## Appendix: Charging energy of a disc-shaped dot at a dielectric interface

**Model and conventions.** The dot is a conducting disc of radius $R$ and zero thickness in the plane $z=0$. Medium 1 fills $z>0$ and medium 2 fills $z<0$. Their absolute permittivities $\varepsilon_1$ and $\varepsilon_2$ are positive constants in SI units, and neither medium carries free charge. The distance from the disc axis is $s$, the distance from the disc centre is $r$, and the potential $\phi$ vanishes at infinity. The elementary charge is $e>0$, so an electron has charge $-e$. The quantum kinetic energy of the electrons is left out of the model.

The term "charging energy" denotes $E_C=e^2/C$, the spacing between successive electrochemical potentials of the dot. It is twice the energy $e^2/2C$ stored by a single charge on a capacitance $C$.

### Problem A1. Which capacitance sets the spacing?

The dot is surrounded by gates held at fixed voltages $V_j$. By linearity of electrostatics, its charge $Q$ and potential $V$ obey

$$Q=C_\Sigma V-\sum_j C_jV_j .$$

Here $C_\Sigma$ is the dot charge per unit dot potential when all gates are grounded. Find the energy needed to add each electron, and the spacing between successive values.

**Solution.** Write $q_g=\sum_j C_jV_j$. The dot potential is then $V=(Q+q_g)/C_\Sigma$. Carrying a charge $dQ$ from zero potential to the dot costs the work $V\,dQ$, so $N$ electrons cost

$$U(N)=\int_0^{-Ne}\frac{Q+q_g}{C_\Sigma}\,dQ=\frac{N^2e^2}{2C_\Sigma}-\frac{Ne\,q_g}{C_\Sigma}.$$

The energy of the $N$th addition is

$$\mu(N)=U(N)-U(N-1)=\left(N-\tfrac12\right)\frac{e^2}{C_\Sigma}-\frac{e\,q_g}{C_\Sigma}.$$

The gate term is the same for every $N$ and cancels in the difference:

$$\mu(N+1)-\mu(N)=\frac{e^2}{C_\Sigma}=E_C .$$

The gate voltages shift the ladder of electrochemical potentials as a whole. Its spacing follows from the capacitance with grounded gates. Without gates, $C_\Sigma$ is the capacitance $C_0$ of the isolated disc, which the next two problems determine.

### Problem A2. The potential of a charged disc

Let both media first have the same permittivity, and hold the disc at potential $V_0$. Find $\phi$ in all space, using coordinates $\xi\ge 0$ and $-1\le\eta\le1$ defined by

$$s=R\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=R\,\xi\eta .$$

**Solution.** The surface $\xi=0$ has $z=0$ and $s=R\sqrt{1-\eta^2}\le R$, so it is the disc. The surface $\eta=0$ has $z=0$ and $s=R\sqrt{1+\xi^2}\ge R$, so it is the rest of the plane.

Differentiating $s$ and $z$ shows that the coordinates are orthogonal, because

$$\frac{\partial s}{\partial\xi}\frac{\partial s}{\partial\eta}+\frac{\partial z}{\partial\xi}\frac{\partial z}{\partial\eta}=-R^2\xi\eta+R^2\xi\eta=0 .$$

The scale factors, including that of the azimuth $\varphi$, are

$$h_\xi=R\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\quad h_\eta=R\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\quad h_\varphi=R\sqrt{(1+\xi^2)(1-\eta^2)} .$$

The disc is a surface of constant $\xi$, which suggests a potential that depends on $\xi$ alone. For such a function, Laplace's equation reads

$$\frac{\partial}{\partial\xi}\left(\frac{h_\eta h_\varphi}{h_\xi}\frac{d\phi}{d\xi}\right)=R\,\frac{d}{d\xi}\left[(1+\xi^2)\frac{d\phi}{d\xi}\right]=0 .$$

Thus $d\phi/d\xi$ is a constant divided by $1+\xi^2$. The conditions $\phi=V_0$ at $\xi=0$ and $\phi\to0$ as $\xi\to\infty$ fix both integration constants:

$$\phi=V_0\left(1-\frac{2}{\pi}\arctan\xi\right).$$

The distance from the centre satisfies $r^2=s^2+z^2=R^2(1+\xi^2-\eta^2)$. Far away, $\xi$ therefore approaches $r/R$, and since $\pi/2-\arctan\xi$ approaches $1/\xi$,

$$\phi\to\frac{2RV_0}{\pi r}\qquad(r\to\infty).$$

### Problem A3. Two permittivities and the capacitance

Restore different permittivities $\varepsilon_1$ and $\varepsilon_2$. Show that the potential of Problem A2 still applies. Then find the charge on each face of the disc and the capacitance.

**Solution.** Within each medium the permittivity is constant, so Laplace's equation continues to hold. Two conditions remain on the bare interface, where $z=0$ and $s>R$: the potential must be continuous, and so must the normal component of $\varepsilon\nabla\phi$.

The potential is continuous there by construction. On the surface $\eta=0$, the direction normal to the plane is the direction of increasing $\eta$. Since $\phi$ does not depend on $\eta$, its normal derivative vanishes on both sides. The second condition thus reads $\varepsilon_1\cdot0=\varepsilon_2\cdot0$ and is satisfied for any pair of permittivities.

The solution is unique among potentials of finite field energy that vanish at infinity. The difference $u$ of two solutions vanishes on the disc. Multiplying $\nabla\cdot(\varepsilon\nabla u)=0$ by $u$ and integrating by parts gives $\int\varepsilon|\nabla u|^2\,d^3r=0$. Hence $u$ is constant, and its value is zero.

Next come the charges. Near the upper face, $z=R\xi\eta$ with $\eta=\sqrt{1-s^2/R^2}$ to first order in $\xi$. The normal derivative is therefore

$$\left.\frac{\partial\phi}{\partial z}\right|_{0^+}=\frac{1}{R\eta}\left.\frac{d\phi}{d\xi}\right|_{0}=-\frac{2V_0}{\pi\sqrt{R^2-s^2}} .$$

The free charge density on the upper face is $\sigma_1=-\varepsilon_1\,\partial\phi/\partial z$, and the corresponding charge is

$$Q_1=\int_0^R\frac{2\varepsilon_1V_0}{\pi\sqrt{R^2-s^2}}\,2\pi s\,ds=4\varepsilon_1RV_0 .$$

By reflection, the lower face carries $Q_2=4\varepsilon_2RV_0$. Dividing the sum by $V_0$ gives

$$C_0=4(\varepsilon_1+\varepsilon_2)R .$$

Gauss's law provides an independent check. At large $r$ the radial field is $2RV_0/(\pi r^2)$ in both media. The two hemispheres, each of area $2\pi r^2$, collect the flux

$$2\pi r^2(\varepsilon_1+\varepsilon_2)\frac{2RV_0}{\pi r^2}=4(\varepsilon_1+\varepsilon_2)RV_0,$$

which equals $Q_1+Q_2$.

Two consequences follow. The capacitance is that of a disc in a uniform medium with the arithmetic mean permittivity $(\varepsilon_1+\varepsilon_2)/2$. The free charge divides between the faces in the ratio $\varepsilon_1:\varepsilon_2$.

### Problem A4. Capacitance as a field integral

For a dimensionless function $\psi$, define

$$W[\psi]=\int\varepsilon\,|\nabla\psi|^2\,d^3r .$$

Evaluate $W$ for the isolated disc, with $\psi_0=\phi/V_0$, and compare it with $C_0$.

**Solution.** The volume element is $h_\xi h_\eta h_\varphi\,d\xi\,d\eta\,d\varphi=R^3(\xi^2+\eta^2)\,d\xi\,d\eta\,d\varphi$. The squared gradient is

$$|\nabla\psi_0|^2=\frac{1}{h_\xi^2}\left(\frac{d\psi_0}{d\xi}\right)^2=\frac{4}{\pi^2R^2}\,\frac{1}{(\xi^2+\eta^2)(1+\xi^2)} .$$

The factor $\xi^2+\eta^2$ cancels in the product. The upper half-space, where $0<\eta<1$, contributes

$$\varepsilon_1\,2\pi R\,\frac{4}{\pi^2}\int_0^1 d\eta\int_0^\infty\frac{d\xi}{1+\xi^2}=4\varepsilon_1R .$$

The lower half-space contributes $4\varepsilon_2R$. Therefore $W[\psi_0]=C_0$, and the field energy $\tfrac12V_0^2W[\psi_0]$ is the familiar $\tfrac12C_0V_0^2$.

### Problem A5. Grounded gates lower the charging energy

Conducting gates of nonzero volume are now placed in the dielectrics without touching the disc. They are grounded, and the permittivities outside them stay unchanged. Show that $C_\Sigma>C_0$.

**Solution.** Let $\psi_g$ be the potential of the gated structure with the disc at unit potential, and set $\psi_g=0$ inside the gates. Integrating $W[\psi_g]$ by parts leaves surface terms on the conductors. The gate terms vanish because $\psi_g=0$ there. The disc term is its charge per unit potential, so

$$W[\psi_g]=C_\Sigma .$$

Now write $\psi_g=\psi_0+u$. Both potentials equal 1 on the disc, so $u=0$ there, and $u$ vanishes at infinity. Expanding the square gives

$$W[\psi_g]=W[\psi_0]+2\int\varepsilon\nabla\psi_0\cdot\nabla u\,d^3r+W[u] .$$

The middle term is zero. To see this, integrate it by parts in each medium. The volume part contains $\nabla\cdot(\varepsilon\nabla\psi_0)=0$. The surface part on the disc contains $u=0$. The parts on the bare interface vanish because $\psi_0$ has zero normal derivative there, and the part at infinity vanishes because $|\nabla\psi_0|$ falls as $1/r^2$ while $u$ tends to zero. Hence

$$C_\Sigma=C_0+W[u] .$$

Inside a gate, $u=-\psi_0$, which is nonzero because $\psi_0>0$ at every finite distance. Since $u$ vanishes on the disc but not inside the gate, its gradient cannot vanish everywhere, and $W[u]>0$. With the result of Problem A1,

$$E_C=\frac{e^2}{C_\Sigma}<\frac{e^2}{4(\varepsilon_1+\varepsilon_2)R} .$$

Equality holds for the isolated disc. The bound requires no knowledge of the shape, number or position of the gates.

### Problem A6. A tighter bound for a plane gate

Let a grounded plane lie at $z=-d$, inside medium 2 and parallel to the disc. Use the charge distribution of the isolated disc to obtain an upper bound on $E_C$ that depends on $d$.

**Solution.** Let $G$ be the potential at one point of the disc plane due to a unit charge at another, with the gate grounded. It is symmetric, and $\tfrac12\iint\sigma G\sigma$ is the nonnegative field energy of a surface density $\sigma$. The true density $\sigma_*$ of unit total charge produces the constant potential $1/C_\Sigma$ on the disc.

A trial density $\sigma_*+\tau$ of the same total charge has $\int\tau=0$. Its interaction integral is

$$\iint\sigma G\sigma=\frac{1}{C_\Sigma}+\frac{2}{C_\Sigma}\int\tau+\iint\tau G\tau\ \ge\ \frac1{C_\Sigma} .$$

Any trial density of unit charge on the disc thus yields an upper bound on $1/C_\Sigma$. The density found in Problem A3, summed over both faces and normalised, is

$$\sigma(s)=\frac{1}{2\pi R\sqrt{R^2-s^2}},\qquad \hat\sigma(k)=\int_0^R s\,\sigma(s)J_0(ks)\,ds=\frac{\sin kR}{2\pi kR} .$$

For a component proportional to $J_0(ks)$, the potential varies as $e^{-kz}$ above the disc plane and as $\sinh[k(z+d)]/\sinh(kd)$ between the disc plane and the gate. The jump of $\varepsilon\,\partial\phi/\partial z$ at $z=0$ gives

$$\hat\phi(k)=\frac{\hat\sigma(k)}{k\,[\varepsilon_1+\varepsilon_2\coth(kd)]} .$$

Parseval's relation for the Hankel transform turns the interaction integral into $2\pi\int_0^\infty k\,\hat\sigma\hat\phi\,dk$, so

$$\frac1{C_\Sigma}\le\frac1{2\pi}\int_0^\infty\left(\frac{\sin kR}{kR}\right)^2\frac{dk}{\varepsilon_1+\varepsilon_2\coth(kd)} .$$

Set $x=kR$, $b=d/R$ and $\kappa=(\varepsilon_1-\varepsilon_2)/(\varepsilon_1+\varepsilon_2)$. Writing the hyperbolic cotangent in exponentials gives

$$\frac{\varepsilon_1+\varepsilon_2}{\varepsilon_1+\varepsilon_2\coth(bx)}=1-\frac{(1-\kappa)\,e^{-2bx}}{1-\kappa e^{-2bx}} .$$

With $\int_0^\infty(\sin x/x)^2dx=\pi/2$, the bound becomes

$$E_C\le F(b)\,\frac{e^2}{4(\varepsilon_1+\varepsilon_2)R},\qquad F(b)=1-\frac{2(1-\kappa)}{\pi}\int_0^\infty\left(\frac{\sin x}{x}\right)^2\frac{e^{-2bx}}{1-\kappa e^{-2bx}}\,dx .$$

Positive permittivities imply $|\kappa|<1$, so the integrand is positive and $F<1$. The integrand decreases as $b$ grows. The factor $F$ therefore rises with gate distance and tends to 1, which recovers the isolated disc.

The integral can also be summed. Expand the fraction as $\sum_{n\ge1}\kappa^{n-1}e^{-2nbx}$ and define $J(a)=\int_0^\infty(\sin x/x)^2e^{-ax}dx$. Two differentiations give $J''(a)=2/[a(a^2+4)]$. Integrating back, with $J$ and $J'$ vanishing as $a\to\infty$,

$$J(a)=\arctan\frac2a-\frac a4\ln\left(1+\frac4{a^2}\right),$$

$$F(b)=1-\frac{2(1-\kappa)}{\pi}\sum_{n=1}^{\infty}\kappa^{n-1}J(2nb) .$$

### Problem A7. A dot at the Si/SiO₂ interface

A disc-shaped dot of radius 20 nm lies at the interface between silicon (medium 1) and its oxide (medium 2). Find the capacitance and charging energy of the isolated disc. Then bound the charging energy when a grounded plane gate lies in the oxide at a distance of 40, 20 or 10 nm.

**Solution.** The compiled static dielectric constant of silicon is 11.7 at 300 K (Ioffe Institute). The model assumes that this value also holds at the operating temperature of the dot, and it assumes a relative permittivity of 4 for the oxide. Silicon is treated as free of mobile charge outside the dot. The energies below are those of this model.

With $\varepsilon_0$ the vacuum permittivity, the capacitance is

$$C_0=4\varepsilon_0(11.7+4)R .$$

This amounts to 69.4 elementary charges per volt. One added electron changes the potential of the isolated disc by 14.4 mV in magnitude, and the charging energy is

$$E_C^{(0)}=\frac{e^2}{C_0}=14.4\ \text{meV}.$$

Divided by Boltzmann's constant, this energy corresponds to a temperature of 167 K. The silicon face holds the fraction $\varepsilon_1/(\varepsilon_1+\varepsilon_2)=0.745$ of the free charge.

The assumed oxide permittivity enters through the sum $\varepsilon_1+\varepsilon_2$. To first order, raising it by a small fraction $\delta$ lowers $E_C^{(0)}$ by the fraction $\delta\,\varepsilon_2/(\varepsilon_1+\varepsilon_2)=0.255\,\delta$.

By Problem A5, $E_C^{(0)}$ is an upper bound for every arrangement of grounded gates that leaves the surrounding permittivities unchanged. For the plane gate, $\kappa=0.490$, and Problem A6 gives the tighter bounds below.

| Gate distance $d$ (nm) | $d/R$ | $F(d/R)$ | Upper bound on $E_C$ (meV) |
|---|---|---|---|
| 40 | 2 | 0.892 | 12.8 |
| 20 | 1 | 0.799 | 11.5 |
| 10 | 0.500 | 0.662 | 9.53 |

With the gate at 10 nm, the spacing of the electrochemical potentials is therefore at most 9.53 meV, compared with 14.4 meV for the isolated disc. 

How does the upper bound on $E_C$ depend on the distance of the plane gate? The curve shows the bound of Problem A6 for $R=20$ nm and relative permittivities of 11.7 for silicon and 4 for the oxide, and the horizontal line marks $E_C^{(0)}$. The bound falls ever more steeply as the gate approaches the dot, while at large $d$ it rises slowly towards the value for the isolated disc.

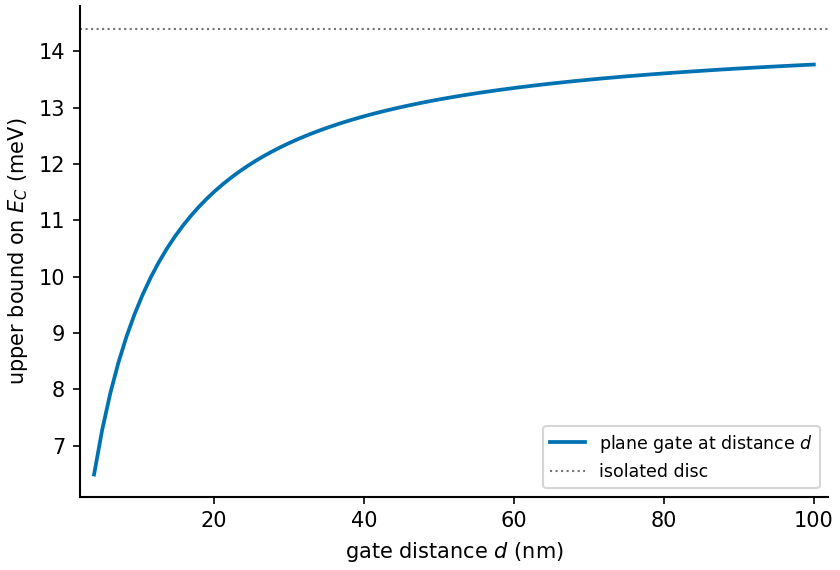

